# Removing dangling-bond states in a [100] silicon nanowire: hybrid shift and hydrogen

## Statement

Let $H_0$ be the tight-binding matrix of an unpassivated wire at one wave number, in an orthonormal basis of finite size $N$ with one $s$ and three $p$ orbitals per Si atom. Let $|h\rangle$ be a normalised dangling $sp^3$ hybrid, and let

$$G_{hh}(E)=\langle h|(E-H_0)^{-1}|h\rangle .$$

**(a) Shift matrix.** Raising the hybrid by $\delta$ adds the rank-one matrix $\delta|h\rangle\langle h|$. In the basis $(s,p_x,p_y,p_z)$ of its atom all entries are $\pm\delta/4$, and the diagonal ones are $+\delta/4$.

**(b) Level condition.** An energy $E$ outside the spectrum of $H_0$ is a level of $H_0+\delta|h\rangle\langle h|$ if and only if

$$1=\delta\,G_{hh}(E).$$

**(c) Strong shift.** As $\delta\to+\infty$, one level runs away as $\delta+\langle h|H_0|h\rangle$. The other $N-1$ tend to the levels of the wire with $|h\rangle$ deleted from the basis. Those that move tend to zeros of $G_{hh}$.

**(d) Hydrogen.** Let a hydrogen $s$ orbital of energy $E_H$ couple to the wire through $|h\rangle$ with matrix element $-V$. For $E\neq E_H$ it acts as the energy-dependent shift

$$\delta(E)=\frac{V^2}{E-E_H},\qquad V=\tfrac12\left(|V_{ss}|+\sqrt3\,V_{sp}\right).$$

Coupling through $|h\rangle$ alone requires $V_{sp}=\sqrt3\,|V_{ss}|$.

**(e) Clean gap.** In the nearest-neighbour hybrid model defined below, with bond coupling $-B$, a shift $\delta\ge B$ of every dangling hybrid leaves no level inside the bulk gap, whatever the cross-section of the wire.

## Conventions

**Hybrids.** A hybrid pointing along $(\sigma_x,\sigma_y,\sigma_z)$, with each $\sigma=\pm1$, is

$$|h\rangle=\tfrac12\left(|s\rangle+\sigma_x|p_x\rangle+\sigma_y|p_y\rangle+\sigma_z|p_z\rangle\right).$$

For the direction $(1,-1,-1)$ the products of its coefficients give statement (a):

$$\delta|h\rangle\langle h|=\frac{\delta}{4}\begin{pmatrix}1&1&-1&-1\\1&1&-1&-1\\-1&-1&1&1\\-1&-1&1&1\end{pmatrix}.$$

**Hydrogen coupling.** $V_{ss}<0$ and $V_{sp}>0$ are the Slater–Koster parameters of the Si–H bond. $V_{sp}$ couples an $s$ orbital to a $p$ orbital whose positive lobe points away from the $s$ atom. The hydrogen sits in the direction of $|h\rangle$, so the positive lobe of the Si orbital $|p_h\rangle$ along the bond points towards it, and this coupling is $-V_{sp}$. The hydrogen orbital therefore couples to the Si vector

$$|g\rangle=V_{ss}|s\rangle-V_{sp}|p_h\rangle .$$

With $|h\rangle=\tfrac12(|s\rangle+\sqrt3|p_h\rangle)$ this gives

$$\langle h|g\rangle=\tfrac12(V_{ss}-\sqrt3V_{sp})=-V .$$

The part of $|g\rangle$ orthogonal to $|h\rangle$ has the squared norm

$$V_{ss}^2+V_{sp}^2-V^2=\tfrac14\left(\sqrt3|V_{ss}|-V_{sp}\right)^2 .$$

It vanishes for $V_{sp}=\sqrt3|V_{ss}|$, the premise of (d). Then $V=2|V_{ss}|$. Without this premise, $V^2G_{hh}$ in the hydrogen condition is replaced by $\langle g|(E-H_0)^{-1}|g\rangle$.

## First derivation: the resolvent

**Level condition.** Let $|\psi\rangle$ be an eigenvector of the shifted matrix:

$$(E-H_0)|\psi\rangle=\delta\,|h\rangle\langle h|\psi\rangle .$$

Since $E$ is outside the spectrum of $H_0$, the inverse exists and

$$|\psi\rangle=\delta\,(E-H_0)^{-1}|h\rangle\,\langle h|\psi\rangle .$$

If $\langle h|\psi\rangle$ were zero, $|\psi\rangle$ would vanish. Projection on $\langle h|$ and division by $\langle h|\psi\rangle$ therefore give $1=\delta G_{hh}(E)$. Conversely, if this equation holds, $(E-H_0)^{-1}|h\rangle$ is a nonzero vector that satisfies the eigenvalue equation.

**Motion of the levels.** Let $E_n$ be the distinct levels of $H_0$ whose eigenspaces have nonzero weight $w_n$ in $|h\rangle$. Then

$$G_{hh}(E)=\sum_n\frac{w_n}{E-E_n},\qquad \sum_n w_n=1,\qquad G_{hh}'(E)=-\sum_n\frac{w_n}{(E-E_n)^2}<0 .$$

Between two neighbouring poles $G_{hh}$ falls from $+\infty$ to $-\infty$. It has one zero $z$ there and takes the value $1/\delta$ once. For $\delta>0$ this value is positive, so the level lies between the lower pole and $z$. Differentiating $G_{hh}(E)=1/\delta$ gives

$$\frac{dE}{d\delta}=-\frac{1}{\delta^2G_{hh}'(E)}>0 .$$

The level rises with $\delta$. As $\delta\to\infty$, $G_{hh}(E)\to0$ and $E\to z$ from below. Linearising $G_{hh}$ at its zero gives the leading distance

$$z-E\simeq\frac{1}{\delta\,|G_{hh}'(z)|}.$$

Above the highest pole there is one more solution. At large $E$,

$$\frac1{G_{hh}(E)}=E-\langle h|H_0|h\rangle+O(1/E),$$

so this level tends to $\delta+\langle h|H_0|h\rangle$. Eigenvectors of $H_0$ orthogonal to $|h\rangle$ keep their energies.

**Identity of the zeros.** At a zero $z$ the vector $|\phi\rangle=(z-H_0)^{-1}|h\rangle$ has no component on $|h\rangle$, and $(z-H_0)|\phi\rangle=|h\rangle$. Projected on the space orthogonal to $|h\rangle$, this says that $|\phi\rangle$ is an eigenvector of the wire with the hybrid deleted. The eigenvectors of $H_0$ orthogonal to $|h\rangle$ are eigenvectors of the same reduced matrix. If there are $M$ poles, there are $M-1$ zeros and $N-M$ independent orthogonal eigenvectors. Together they supply all $N-1$ reduced levels, which proves (c).

**Hydrogen.** Let $a$ be the amplitude on the hydrogen orbital. The coupled equations are

$$(E-H_0)|\psi\rangle=-Va\,|h\rangle,\qquad (E-E_H)\,a=-V\langle h|\psi\rangle .$$

For $E\ne E_H$ the second gives $a=-V\langle h|\psi\rangle/(E-E_H)$. Inserted in the first, it yields

$$(E-H_0)|\psi\rangle=\frac{V^2}{E-E_H}\,|h\rangle\langle h|\psi\rangle .$$

This is the shifted problem with $\delta=\delta(E)$, and its condition is

$$E-E_H=V^2G_{hh}(E).$$

The equivalent shift is positive above $E_H$ and negative below it.

## Second derivation: determinants

**Level condition.** Complete $|h\rangle$ to an orthonormal basis and put it first. Let

$$D(E)=\det(E-H_0),$$

and let $D_Q(E)$ be the determinant left when the row and column of $|h\rangle$ are struck out. The shift changes the first diagonal entry of $E-H_0$ by $-\delta$. A determinant is linear in each entry, and the cofactor of this entry is $D_Q$. Hence

$$\det\left(E-H_0-\delta|h\rangle\langle h|\right)=D(E)-\delta D_Q(E).$$

Every level obeys $D(E)=\delta D_Q(E)$, including levels that coincide with those of $H_0$. Where $D\neq0$, Cramer's rule gives

$$G_{hh}(E)=\frac{D_Q(E)}{D(E)},$$

and division by $D$ yields $1=\delta G_{hh}(E)$.

**Strong shift.** The levels are the roots of

$$D_Q(E)-\frac{1}{\delta}D(E)=0 .$$

On a small circle around a root of $D_Q$, chosen to pass through no root, $|D_Q|$ has a positive minimum and $|D|$ is bounded. For sufficiently large $\delta$, Rouché's theorem puts as many levels inside the circle as $D_Q$ has roots there. Thus $N-1$ levels tend to the roots of $D_Q$, which are the levels of the wire without the hybrid.

The trace fixes the last level. All $N$ levels add up to $\operatorname{tr}H_0+\delta$, and the roots of $D_Q$ add up to $\operatorname{tr}H_0-\langle h|H_0|h\rangle$. The difference is $\delta+\langle h|H_0|h\rangle$, which the last level approaches.

A root of $D_Q$ at which $D\neq0$ is a zero of $G_{hh}$. A common root of $D$ and $D_Q$ satisfies $D=\delta D_Q$ for every $\delta$ and stays in place.

**Hydrogen.** The hydrogen orbital borders the matrix $E-H_0$ with one row and one column. Their diagonal entry is $E-E_H$, and their entry at $|h\rangle$ is $V$. Expansion along this border gives

$$\det=(E-E_H)D(E)-V^2D_Q(E).$$

Setting this to zero and dividing by $D$ reproduces $E-E_H=V^2G_{hh}(E)$. For $E\neq E_H$, dividing instead by $E-E_H$ gives $D=\delta(E)D_Q$.

## What each route assumes

Both routes assume an orthonormal basis, a finite matrix at each wave number, and a perturbation that acts through $|h\rangle$ alone.

- **Resolvent.** The level condition requires $E$ outside the spectrum of $H_0$. The signs of $G_{hh}'$ and $dE/d\delta$ use that $H_0$ is Hermitian. In return, this route gives the direction of motion and the distance from the limit.
- **Determinants.** The condition $D=\delta D_Q$ needs neither an inverse nor a Hermitian matrix, and it includes levels that stay in place. The strong-shift limit uses polynomials of finite degree and the trace. This route gives no direction of motion without a further step.

## The thinnest [100] wire

**Model.** Silicon is represented by on-site energies $E_s<E_p$ and by a coupling $-B$, with $B>0$, between the two hybrids that face each other in a bond. Other couplings between atoms are set to zero. On one atom,

$$\langle h_i|H_0|h_i\rangle=\frac{E_s+3E_p}{4},\qquad \langle h_i|H_0|h_j\rangle=-\Delta\ (i\ne j),\qquad \Delta=\frac{E_p-E_s}{4}.$$

The hybrid energy is taken as zero, so $E_s=-3\Delta$ and $E_p=\Delta$.

The wire is a chain of atoms at $(0,0,0)$, $(1,1,1)$, $(2,0,2)$, $(3,-1,1)$ in units of a quarter of the cubic lattice constant $a$. It repeats at $(4,0,0)$. Each atom has one forward bond, one backward bond and two dangling hybrids. In the hybrid basis all atoms have the same matrix elements, so a phase $\theta$ per atom labels the states. The wave number $k$ along the wire obeys $4\theta=ka+2\pi m$ with integer $m$.

**Reduction to one hybrid.** Let $|\pm\rangle$ be the normalised sum and difference of the two dangling hybrids. Equal shifts of both hybrids shift both combinations by $\delta$. The difference $|-\rangle$ is a $p$ orbital, decoupled from the rest, with energy $E_p+\delta$. The sum $|+\rangle$ has energy $-\Delta$ and couples to each bonded hybrid with $-\sqrt2\Delta$. The bonded hybrids couple to each other with $-q$, where

$$q=\Delta+Be^{i\theta},\qquad |q|^2=\Delta^2+B^2+2\Delta B\cos\theta .$$

Striking out $|+\rangle$ leaves $D_Q=E^2-|q|^2$. The full determinant gives

$$G_{++}(E)=\frac{E^2-|q|^2}{(E+\Delta)(E^2-|q|^2)-4\Delta^2(E-\Delta-B\cos\theta)} .$$

In the limit of strong shift the remaining bands are $E=\pm|q|$.

**Numbers.** The model uses the assumed energies $E_s=$ −4.5 eV and $E_p=$ 1.5 eV. The bulk gap of the model, derived in the next section, is $2B-(E_p-E_s)$. Setting it to the compiled fundamental gap of Si, 1.12 eV at 300 K (listed by Dahvyd Wing, 2021), gives $B=$ 3.56 eV. The bulk gap then extends from −2.06 eV to −0.940 eV.

The table gives the second-lowest level, in eV, of the three-orbital block that contains $|+\rangle$. All three phases belong to $k=0$.

| Shift $\delta$ (eV) | $\theta=0$ | $\theta=\pi/2$ | $\theta=\pi$ |
|---|---|---|---|
| 0 | 0.208 | −0.365 | −2.06 |
| 2 | 1.81 | 0.889 | −1.82 |
| 3.56 | 3.16 | 1.82 | −0.940 |
| 20 | 5.06 | 3.69 | 1.53 |
| limit | 5.06 | 3.86 | 2.06 |

Without a shift this level varies continuously with $\theta$, from a value above the bulk gap at $\theta=0$ to the lower gap edge at $\theta=\pi$. It therefore crosses the whole bulk gap.

**The level at $\theta=\pi$.** The difference of the two bonded hybrids has energy $-(B-\Delta)$ and does not couple to $|+\rangle$. Their sum has energy $B-\Delta$ and couples to $|+\rangle$ with $-2\Delta$. The coupled pair obeys

$$(E+\Delta-\delta)(E-B+\Delta)=4\Delta^2,$$

whose lower root is

$$E_-(\delta)=\tfrac12\left[B-2\Delta+\delta-\sqrt{(B-\delta)^2+16\Delta^2}\right].$$

It approaches $B-\Delta$ from below, at the leading distance $4\Delta^2/\delta$. It enters the bulk gap at

$$\delta_1=\frac{2\Delta^2}{B-\Delta}+2\Delta-B,$$

which is 1.62 eV, and reaches the upper edge at $\delta=B$. A shift between these two values leaves a level in the gap.

How large must the shift be to lift this level out of the bulk gap at every phase? The second-lowest level of the block containing $|+\rangle$ is plotted against $\theta$ for four shifts, with $B=$ 3.56 eV and $\Delta=$ 1.50 eV held fixed. At $\delta=$ 2 eV the curve still drops into the gap near $\theta=\pi$, at $\delta=B$ it only touches the upper edge there, and at $\delta=$ 20 eV it lies above the gap throughout.

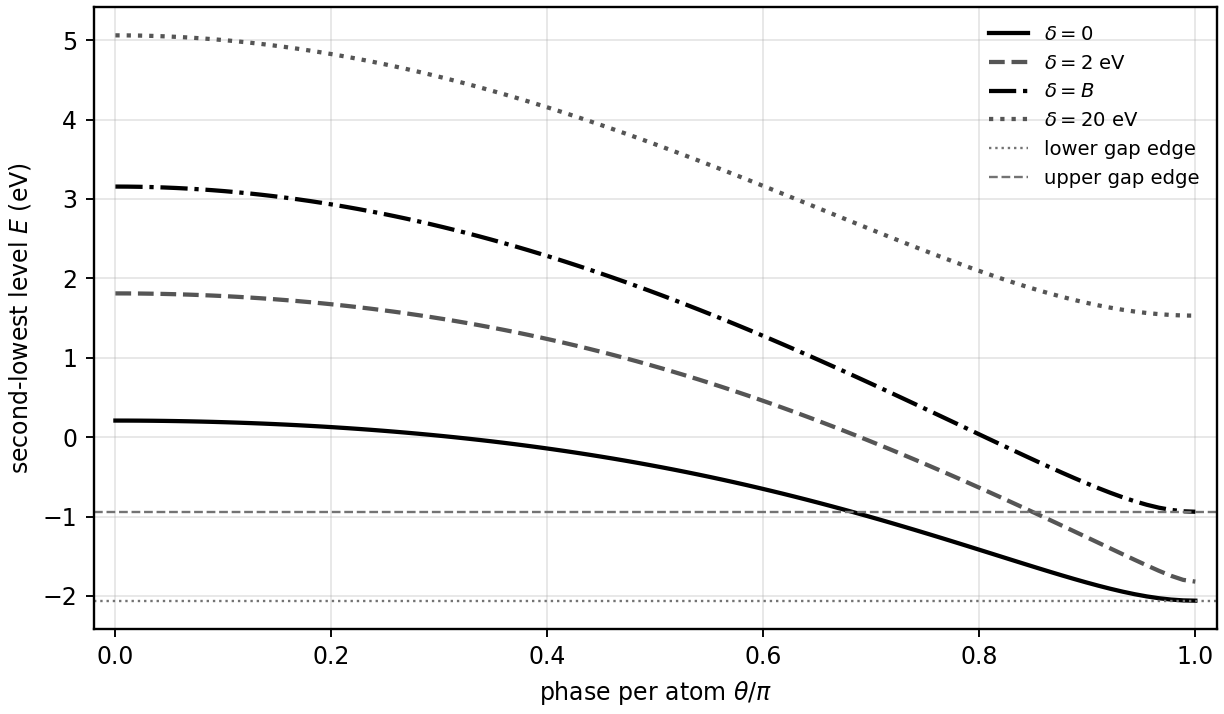

## Clean gap for every cross-section

**Bulk edges.** The on-site part of an atom is $E_p-(E_p-E_s)|s\rangle\langle s|$. For the crystal or for any wire cut from it,

$$H=C-(E_p-E_s)S,$$

where $S$ projects on all Si $s$ orbitals. The matrix $C$ splits into independent bonds with levels $E_p\pm B$ and dangling hybrids with level $E_p+\delta$. Since $0\le S\le1$, Weyl's inequalities for the ordered levels give

$$E_j(C)-(E_p-E_s)\le E_j(H)\le E_j(C).$$

In the bulk half of the levels of $C$ equal $E_p-B$ and half equal $E_p+B$. No bulk level lies between $E_p-B$ and $E_s+B$. Both edges are reached at zero wave vector, by the bonding $p$ and the antibonding $s$ combinations. For $2B>E_p-E_s$ the bulk gap is therefore $2B-(E_p-E_s)$.

**Hybrid shift.** In a wire, as many levels as there are bonds lie at or below $E_p-B$. The others lie at or above $E_s+\min(B,\delta)$. For $\delta\ge B$ the bulk gap is free of levels, which proves (e). The thinnest wire has a level at the upper edge when $\delta=B$, and this level rises with $\delta$. The bound $B$ therefore cannot be lowered for all wires at once.

**Hydrogen.** With one hydrogen on each dangling hybrid, the dangling levels of $C$ are replaced by the two roots of

$$(E-E_p)(E-E_H)=V^2 .$$

Let $E_H\le E_p$. The roots enclose both $E_p-B$ and $E_p+B$ if

$$V^2\ge B\,(B+E_p-E_H).$$

The same inequalities then leave the bulk gap free of levels.

For the assumed values $E_H=$ −1 eV and $V_{ss}=$ −2.5 eV, the premise of (d) sets $V_{sp}=$ 4.33 eV and $V=$ 5.00 eV. The condition requires $V$ of at least 4.64 eV and is met. In the thinnest wire at $\theta=\pi$, the lowest level above the bulk gap lies at 1.10 eV. The hydrogen acts there as a shift of 11.9 eV, and a fixed shift of this size gives the same level.